Sound from a screened ion plasma: the Bohm–Staver speed

Cover the lines below each "Predict" prompt, write down your own next step, and then compare.

1. MODEL, CONVENTIONS AND RESULT

The system is a model of a lead contact bump on a chip. Each atom gives Z = 4 electrons to a free electron gas and leaves an ion of charge +Ze and mass M. The ions are smeared into a continuous fluid of mean number density nᵢ, and neutrality fixes the mean electron density n₀ = Z nᵢ.

SI units are used, e is the positive elementary charge, m is the electron mass, and ω is a positive angular frequency. Names such as kF, EF, vF and kTF are single symbols. The electrons are at zero temperature, with two spin states per wave vector, so that

kF = (3π² n₀)^(1/3),  vF = ħkF/m,  EF = ħ²kF²/(2m) = m vF²/2.

Two further abbreviations are the ion plasma frequency Ωₚ and the Thomas–Fermi wave number kTF:

Ωₚ² = Z e² n₀/(ε₀ M),  kTF² = 3 n₀ e²/(2 ε₀ EF).  (1)

The result to be derived is the longitudinal dispersion

ω(q) = Ωₚ q/√(q² + kTF²),  (2)

whose slope at small q is the Bohm–Staver sound speed

vₛ = vF √(Z m/(3M)).  (3)

Both derivations use the same small standing displacement of the ion fluid along x,

u(x,t) = U(t) cos(qx),  q > 0,  (4)

and keep the leading order in U. Conservation of ions gives the density change δnᵢ = −nᵢ ∂u/∂x = nᵢ q U sin(qx). Multiplied by Ze, this is the ionic charge density

ρ_ion = e n₀ q U sin(qx).  (5)

2. ROUTE ONE: FORCES AND SCREENING

Step 1. Freeze the electrons.

Let the electrons stay uniform. The charge density (5) is then the whole net charge. Poisson's equation, −d²φ/dx² = ρ_ion/ε₀, has the periodic solution

φ_bare = e n₀ U sin(qx)/(ε₀ q).  (6)

Predict: does the resulting oscillation frequency depend on q?

The field is −dφ_bare/dx = −e n₀ U cos(qx)/ε₀. The factor q has cancelled. Newton's law for one ion, M ∂²u/∂t² = Ze × field, becomes

d²U/dt² = −[Z e² n₀/(ε₀ M)] U = −Ωₚ² U.

With frozen electrons, the ions oscillate at Ωₚ for every q. This is a plasma oscillation, and it has no sound-like branch: ω does not go to zero with q.

Step 2. Let the electrons respond.

Assume that the electrons follow the ions quasi-statically and that the gas at each point behaves like a uniform gas of the local density. An electron in the total potential φ has potential energy −eφ. In equilibrium the electrochemical potential is the same everywhere:

(local Fermi energy) − eφ(x) = EF.

The constant on the right keeps its unperturbed value to first order, because φ and the density change both average to zero over a wavelength.

Predict: do electrons gather where φ is positive or where it is negative? By how much does their density change?

The local Fermi energy is EF + eφ, so the density rises where φ is positive. A uniform gas with Fermi energy E has density n(E) = (2mE/ħ²)^(3/2)/(3π²). Its derivative is dn/dE = 3n/(2E), and therefore

δn = (3n₀/(2EF)) eφ.  (7)

Step 3. Make the potential self-consistent.

The potential in (7) is produced by ions and electrons together:

−d²φ/dx² = (ρ_ion − e δn)/ε₀.

For a wave proportional to sin(qx), the left side is q²φ. Insert (7) and move the electron term to the left:

(q² + kTF²) φ = ρ_ion/ε₀.  (8)

The frozen-electron potential obeys q² φ_bare = ρ_ion/ε₀. Dividing the two equations gives

φ = φ_bare/ε(q),  ε(q) = 1 + kTF²/q².  (9)

Step 4. Return to the ions.

Predict: the potential is smaller by the factor ε(q). Is the frequency smaller by ε(q) or by its square root?

The force on an ion is −Ze dφ/dx, so the restoring force per unit displacement falls by ε(q). For a harmonic oscillator of fixed mass, that ratio sets ω². Hence

ω² = Ωₚ²/ε(q) = Ωₚ² q²/(q² + kTF²),  (10)

and its positive root is (2).

Step 5. Take the long-wavelength limit.

Predict: which parts of Ωₚ and kTF survive in their ratio?

As q → 0, ω/q → Ωₚ/kTF. From (1),

vₛ² = Ωₚ²/kTF²
  = [Z e² n₀/(ε₀ M)] × [2 ε₀ EF/(3 n₀ e²)]
  = 2Z EF/(3M)
  = Z m vF²/(3M).

The charge e, the constant ε₀ and the explicit density n₀ cancel. The density remains inside vF. This is (3), and the first derivation is complete.

3. ROUTE TWO: ENERGY OF A COMPRESSED MIXTURE

Start again from (4), now without a potential, a dielectric function or a force. The plan is to write the energy stored in the wave, let the electrons minimise it, and read the frequency from a Lagrangian.

Step 1. Name the two density waves.

Write the ionic charge wave (5) as e a sin(qx), where

a = n₀ q U.  (11)

Let the electron density change be b sin(qx), with b still unknown.

Predict: which two energies compete in fixing b?

Charge separation costs electrostatic energy, which favours b = a. Compressing a Fermi gas costs kinetic energy, which favours b = 0.

Step 2. Electrostatic energy.

The net charge density is e(a − b) sin(qx). Gauss's law gives the field −e(a − b) cos(qx)/(ε₀ q). The average of cos² over a wavelength is 1/2, so the field energy per volume is

w₁ = e²(a − b)²/(4 ε₀ q²).  (12)

Step 3. Kinetic energy of the electrons.

Fill the Fermi sphere with two electrons per wave vector. The kinetic energy per volume of a uniform gas is

t = 2 ∫ d³k/(2π)³ ħ²k²/(2m) = ħ²kF⁵/(10π² m), with the integral over k < kF.

Because kF is proportional to n^(1/3), t is proportional to n^(5/3). Differentiation gives t′ = EF(n) and

t″(n₀) = 2EF/(3n₀).  (13)

Now apply t(n) locally to n = n₀ + b sin(qx).

Predict: what happens to the term linear in b?

It averages to zero, because the electron number is conserved. The second-order term is t″ b² sin²(qx)/2, with the average

w₂ = t″ b²/4 = EF b²/(6n₀).  (14)

Step 4. Minimise over the electron wave.

Setting the derivative of w₁ + w₂ with respect to b to zero gives

e²(a − b)/(2ε₀ q²) = EF b/(3n₀).

Solving for b and using the abbreviation in (1),

b = a kTF²/(q² + kTF²).  (15)

For long waves b approaches a, and the mixture becomes locally neutral. For short waves b approaches zero, and the electrons remain nearly uniform.

Predict: do the two stiffnesses combine like springs in parallel or in series?

The total a is split into two parts, a − b and b, each with its own quadratic cost. This is the arrangement of springs in series, so the compliances add. Substituting (15) into w₁ + w₂ gives

w = a²/{4[ε₀q²/e² + 3n₀/(2EF)]}.  (16)

Step 5. Find the frequency.

The ion kinetic energy per volume is (1/2) nᵢ M times the average of (∂u/∂t)², which is

K = nᵢ M (dU/dt)²/4.

With a = n₀ q U, the Lagrangian K − w describes a harmonic oscillator in U. Its squared frequency is the coefficient of U² in w divided by the coefficient of (dU/dt)² in K:

ω² = n₀² q²/{nᵢ M [ε₀q²/e² + 3n₀/(2EF)]}.

Multiply numerator and denominator by e²/ε₀ and use n₀/nᵢ = Z:

ω² = [Z e² n₀/(ε₀ M)] × q²/(q² + kTF²).

This is (10), obtained without its dielectric argument.

Step 6. Read the sound speed as a modulus.

Predict: which term in the bracket of (16) disappears as q → 0, and what does that say about the origin of the stiffness?

The electrostatic term ε₀q²/e² disappears. What remains is the compression of the electron gas:

vₛ² = n₀² t″/(nᵢ M) = B/(nᵢ M),  B = 2n₀EF/3.  (17)

Since n₀/nᵢ = Z, this gives vₛ² = 2Z EF/(3M) = Z m vF²/(3M), which is (3) again. The ions supply the mass density nᵢM, and the Fermi gas supplies the modulus B.

4. READING THE DISPERSION

Predict: at q = kTF, is ω equal to Ωₚ, or still below it?

From (2), the ratio ω/Ωₚ depends on q/kTF alone:

q/kTF = 1/2: ω/Ωₚ = 0.447
q/kTF = 1: ω/Ωₚ = 0.707
q/kTF = 2: ω/Ωₚ = 0.894

The group velocity is dω/dq = Ωₚ kTF²/(q² + kTF²)^(3/2). It starts at vₛ and decreases steadily with q, while ω approaches Ωₚ from below. Saturation is thus the return of the frozen-electron oscillation at wavelengths too short for the electrons to screen.

The wave number q, in units of kTF, runs along the horizontal axis, and the frequency (2) is drawn in units of Ωₚ with its two limits, the sound line ω = vₛq and the frozen-electron value Ωₚ. In these units no other parameter remains to be fixed. The limits cross at q = kTF, where the full curve passes below both, at 0.707 of their common value.

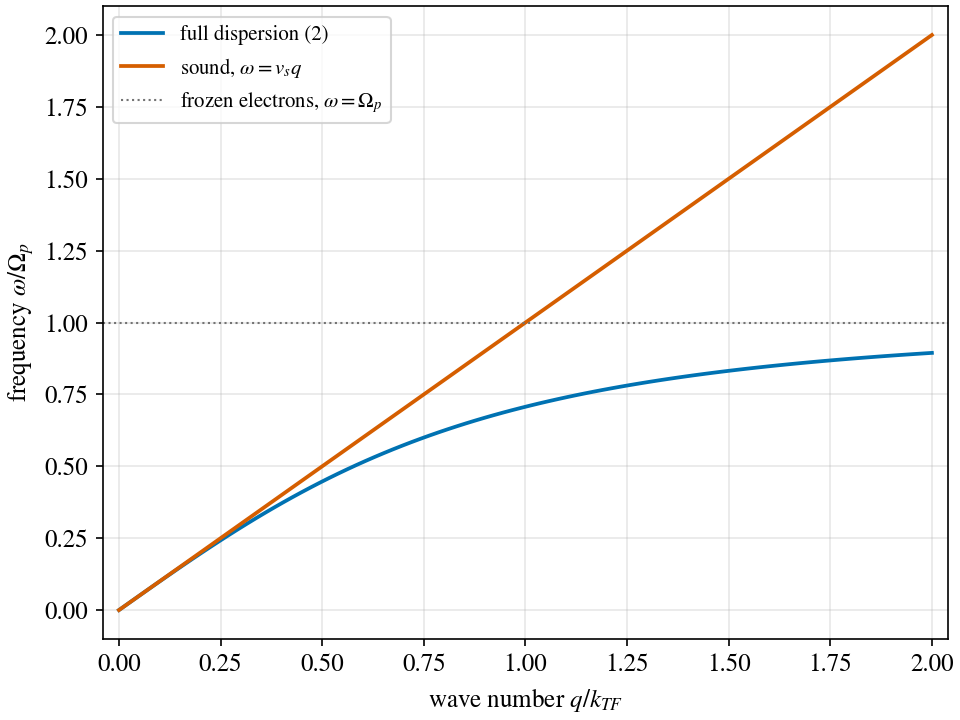

5. NUMBERS FOR THE LEAD MODEL

The inputs are Z = 4, M = 207.2 amu and an assumed ion density nᵢ = 3.3 × 10²⁸ m⁻³. The results below therefore belong to the model.

Electron density: n₀ = 1.32 × 10²⁹ m⁻³
Fermi energy: EF = 9.45 eV
Fermi velocity: vF = 1.82 × 10⁶ m/s
Thomas–Fermi wave number: kTF = 19.5 nm⁻¹
Ion plasma frequency: Ωₚ = 6.67 × 10¹³ rad/s
Corresponding quantum: ħΩₚ = 43.9 meV
Sound speed: vₛ = 3430 m/s

Predict: is the quasi-static premise consistent with these numbers?

An electron moving along the wave at vF crosses one wavelength in the time 2π/(q vF). Divided by the ion period 2π/ω, this time is

ω/(q vF) = √(Zm/(3M))/√(1 + q²/kTF²).

The largest value, reached as q → 0, is vₛ/vF = 0.00188. Such an electron crosses a wavelength in less than one hundredth of an ion period at every q, which supports the premise within the model.

The modulus can be set beside elastic data. A transverse displacement of the ion fluid has zero divergence, creates no charge and meets no restoring force. The model therefore has no shear stiffness, and B in (17) is its bulk modulus. Its value is 133 GPa. For a cubic crystal the bulk modulus is (C11 + 2C12)/3. The compiled room-temperature values for fcc Pb, C11 = 49.66 GPa and C12 = 42.31 GPa (listed by Blaschke), give 44.8 GPa. At the assumed density, the model is stiffer under uniform compression by a factor of 2.98.

6. WHAT EACH ROUTE ASSUMES

Shared premises. Both routes treat the ions as a continuous fluid with small displacements and Coulomb forces. Both take a free, degenerate electron gas at zero temperature, without exchange or correlation energy. Both apply uniform-gas relations locally at every q and let the electrons follow the ions quasi-statically. Formula (2), including its saturation, holds under these premises.

Route one assumes that the electrochemical potential is uniform at each instant. It takes the density of states dn/dE from the uniform gas and lets the self-consistent field act on each ion. It needs no expression for the total energy.

Route two assumes that the electrons minimise a local energy functional at fixed electron number. It assigns all the inertia to the ions, so the electron energy at each instant is its static minimum. It needs no expression for the force on an ion.

Predict: why must the two routes agree, although one uses dn/dE and the other uses t″?

Since t′(n) = EF(n), a second differentiation gives t″ = dEF/dn = 1/(dn/dE). The response in (7) and the stiffness in (13) are reciprocals. The methods are different, while the physical premises are shared.

Route two also shows how the sound speed changes with the premise about the electrons. Replace t(n) by another local energy density g(n) with g″(n₀) > 0. Steps 4 to 6 then give vₛ² = n₀² g″(n₀)/(nᵢ M). The form (3) belongs to the free-gas choice g = t.

7. CHECK YOURSELF

Problem A. The ion density is raised by a factor of 8 at fixed Z and M. What happens to vₛ?

Answer. vF is proportional to n₀^(1/3), so it doubles. By (3), vₛ doubles as well.

Problem B. Suppose the longitudinal modes are limited to one per ion and fill a sphere of radius qD in wave-vector space. Does the lead model reach saturation inside that sphere?

Answer. Counting modes per volume gives (4π/3) qD³/(2π)³ = nᵢ, so qD = (6π² nᵢ)^(1/3). For the model, qD/kTF = 0.642. Equation (2) then gives ω(qD)/Ωₚ = 0.540. The highest longitudinal frequency in the sphere lies below the plateau at Ωₚ.

Problem C. A student divides ω, instead of ω², by ε(q). What long-wavelength law follows, and why is it wrong?

Answer. The student finds ω = Ωₚ q²/(q² + kTF²), which is proportional to q² at small q. Screening reduces the restoring force, and the force per displacement divided by the mass is ω². Taking the square root restores the linear law ω = vₛq.